## Premises and conventions

A mesa is etched from a (001) silicon wafer. At one convex corner its mask carries a compensation beam, a straight strip of mask along $\langle100\rangle$. The task is to find the strip width $W$ for which the beam has just disappeared when the floor reaches depth $H$.

**Coordinates.** The origin is the mesa corner in the mask plane.

- $x$ runs along [100], out of the mesa and along the beam axis.
- $y$ runs along [010], across the beam.
- $\zeta$ is the depth below the mask plane, measured along $[00\bar1]$.

**Mask.** The mesa mask covers $x+|y|\le 0$ near the corner, so its edges lie along $\langle110\rangle$. The beam mask covers $|y|\le W/2$ from the mesa out to its free end at $x=L$. The mask does not etch.

**Etching.** The derivation uses five premises.

1. Temperature and solution composition are uniform over the structure. They may change with time. The etch rate $R(t)>0$ of a {100} plane is measured along its normal.
2. The long sides of the beam are vertical {100} walls down to the floor. No other facet forms on them or at their junctions with the floor and the mesa.
3. The mesa sides are {111} planes, whose etch rate is set to zero.
4. Attack from the free end removes silicon in addition to the retreat of the side walls. When the floor depth is $d$, this attack has touched nothing at $x<L-\kappa d$, at any height. The number $\kappa$ is a constant of the model.
5. No other convex corner influences the region considered.

## Step 1: The side walls retreat at the floor rate

The beam edge is parallel to [100]. A vertical plane containing this direction has a normal perpendicular to both [100] and [001], hence along $\pm[010]$. The side walls are therefore (010) and $(0\bar10)$ planes.

The symmetry operations of the silicon crystal carry these planes into the floor plane (001). By premise 1 all three planes meet the same solution at the same temperature, so all three have the rate $R(t)$.

Let $d(t)$ be the floor depth and $u(t)$ the horizontal undercut of one side wall. The wall is vertical, so its normal displacement is its horizontal displacement. Hence

$$\frac{\mathrm dd}{\mathrm dt}=R(t),\qquad \frac{\mathrm du}{\mathrm dt}=R(t),\qquad d(0)=u(0)=0 .$$

Subtracting the two equations gives $\mathrm d(u-d)/\mathrm dt=0$. With the initial values this means

$$u(t)=d(t)$$

at all times, whatever the time dependence of $R$.

## Step 2: Remaining width and the width rule

Both sides are undercut by $d$. As long as the walls have not met, the silicon width under the strip is

$$w(d)=W-2d. \tag{1}$$

The walls are vertical, so this width is the same at every height between the mask plane and the floor. The walls meet along their whole height at once, at the depth $d^*$ for which $w(d^*)=0$:

$$d^*=\frac W2 .$$

Requiring $d^*=H$ gives

$$\boxed{W=2H} \tag{2}$$

The etch rate has dropped out because it multiplies the undercut and the floor depth equally.

## Step 3: Check by the cross-sectional area

The area $A(d)$ of the beam section standing above the floor can be found from a separate balance. While the floor descends by $\mathrm dd$, two changes occur:

- The lower floor exposes a new slice at the foot of the beam, with area $w\,\mathrm dd$.
- Each of the two walls has height $d$ and retreats by $\mathrm dd$, so together they lose $2d\,\mathrm dd$.

With equation (1),

$$\frac{\mathrm dA}{\mathrm dd}=w-2d=W-4d .$$

Integration from $A(0)=0$ yields

$$A(d)=\int_0^d (W-4q)\,\mathrm dq=Wd-2d^2=d\,(W-2d).$$

This is height times width, as it must be. The derivative vanishes at $d=W/4$ and the second derivative is $-4$, so the area has its maximum there. For $W=2H$ the maximum lies at $d=H/2$ and equals $H^2/2$. The area returns to zero at $d=H$, which confirms equation (2).

## Step 4: The mesa corner at the moment of disappearance

The two {111} sides of the mesa corner have outward normals along [111] and $[1\bar11]$. With upward coordinate $-\zeta$, the planes through the mask edges are $x+y-\zeta=0$ and $x-y-\zeta=0$. The protected mesa silicon above the floor therefore fills

$$x+|y|\le\zeta,\qquad 0\le\zeta\le d .$$

Let $g=W/2-d$ be the remaining half-width of the beam. At depth $\zeta$, the beam wall $|y|=g$ meets the mesa side at

$$x_{\mathrm j}=\zeta-g=\zeta-\frac W2+d. \tag{3}$$

As $g$ falls to zero, the two junctions move along the mesa sides until they meet at $y=0$, $x=\zeta$. This line is the ridge in which the two {111} planes intersect. Its direction is $[10\bar1]$, which is perpendicular to both normals.

To confirm that no beam silicon remains outside the mesa, take a fixed plane $x=X$ with $d\le X\le L-\kappa d$. At depth $\zeta$, the beam area between the mesa side and this plane is

$$a(\zeta)=2\int_0^g (X-\zeta+y)\,\mathrm dy=2g(X-\zeta)+g^2 .$$

The corresponding volume above the floor is

$$V=\int_0^d a(\zeta)\,\mathrm d\zeta=g\,d\,(2X-d+g).$$

For $0<d<W/2$ all factors are positive, because $X\ge d$. At $d=W/2$ the factor $g$ is zero and the volume vanishes. With $W=2H$, the beam is thus present before depth $H$ and absent at depth $H$, and what remains is the mesa corner bounded by its two {111} planes.

## Step 5: The condition on the free end

Equation (1) describes a section until attack from the free end reaches it. By premise 4, the untouched part of the beam at floor depth $d$ lies at $x<L-\kappa d$. Two conditions follow.

**Disappearance at depth $H$.** If

$$L>\kappa H,$$

the sections with $0<x<L-\kappa H$ are untouched up to depth $H$. They disappear at depth $H$ by Step 2. The sections nearer the free end have lost additional silicon, so they disappear at that depth or earlier. The beam as a whole then disappears at depth $H$.

**An untouched mesa corner.** At floor depth $d$ the protected silicon of the mesa extends to $x=d$, which it reaches at its foot. It is untouched if $d\le L-\kappa d$ for every $d\le H$. The quantity $(1+\kappa)d$ grows with $d$, so the strictest requirement comes from $d=H$:

$$L\ge(1+\kappa)H. \tag{4}$$

This is sufficient for the full corner, from the mask plane to the foot, to be free of end attack. It also implies $L>\kappa H$.

## Step 6: Effect of a wrong width

Let the mask width be $W=2H+\delta$, with condition (4) fulfilled.

- For $\delta>0$, equation (1) gives a ridge of width $w(H)=\delta$ at depth $H$. The ridge has the full height $H$. Its removal from the sides requires the floor to descend by a further $\delta/2$.
- For $\delta<0$, the beam disappears at depth $H-|\delta|/2$. The convex mesa corner is then without its beam during the last $|\delta|/2$ of floor descent.

## Numerical illustration

A mesa of height $H=$ 50 µm is to be etched in 30 percent KOH. The bath is taken to satisfy the premises above. The model uses an assumed constant {100} rate of 20 nm/s and an assumed end-attack ratio $\kappa=$ 2.5.

**Width.** Equation (2) gives

$$W=2H=100\ \text{µm}.$$

**Etch time.** At constant rate the floor reaches $H$ after

$$t_H=\frac HR=2500\ \text{s}.$$

Each side wall has then moved by 50 µm, and the two displacements add up to the mask width.

**Halfway check.** At depth $H/2$ the beam is still 50 µm wide, and its cross-section has the maximum area of 1250 µm².

**Length.** Condition (4) requires

$$L\ge(1+\kappa)H=175\ \text{µm}.$$

A beam with $L=$ 200 µm satisfies it. At depth $H$ the end attack has touched nothing at $x<$ 75 µm, while the foot of the mesa corner lies at $x=$ 50 µm.

**Width error.** If the mask strip is 4 µm too wide, a ridge 4 µm wide remains at depth $H$. Removing it from the sides takes another 100 s and lowers the floor by a further 2 µm.

Compared with the strip of width $W=2H=$ 100 µm, which disappears just as the floor reaches $H=$ 50 µm, a strip of 80 µm is gone at a depth of 40 µm, and one of 120 µm lasts until 60 µm. The curves show the cross-section $A$ of the beam above the floor against the floor depth $d$ for these three mask widths, in a section untouched by end attack.

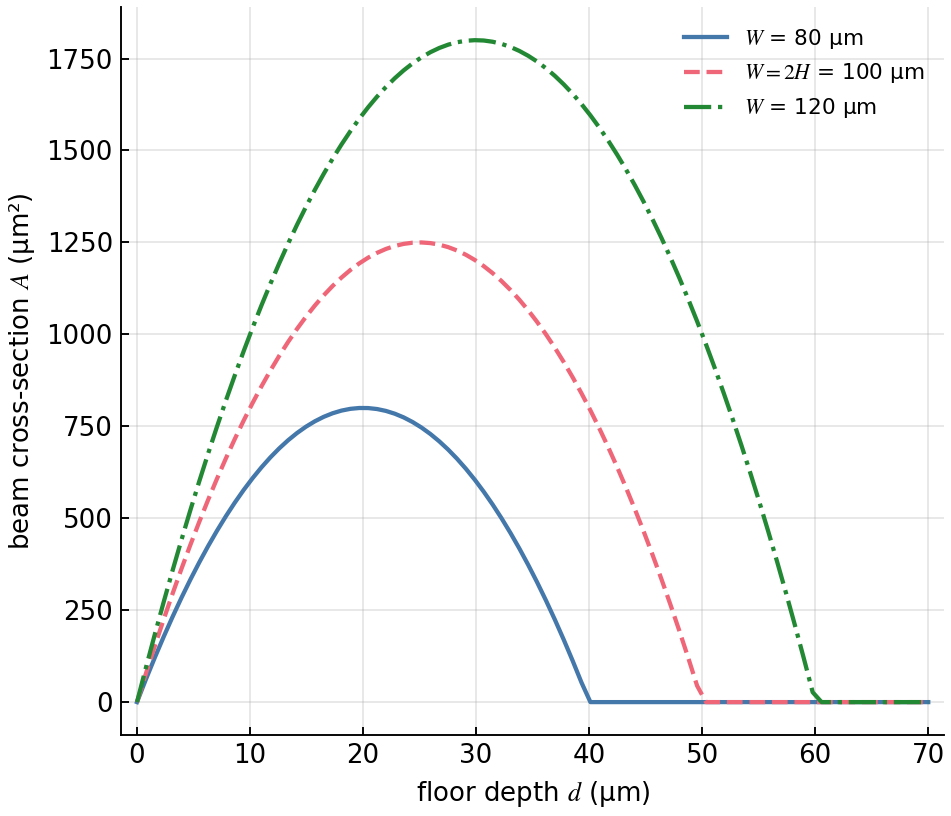

For the specified mesa the beam is therefore drawn 100 µm wide and, with the assumed $\kappa$, at least 175 µm long.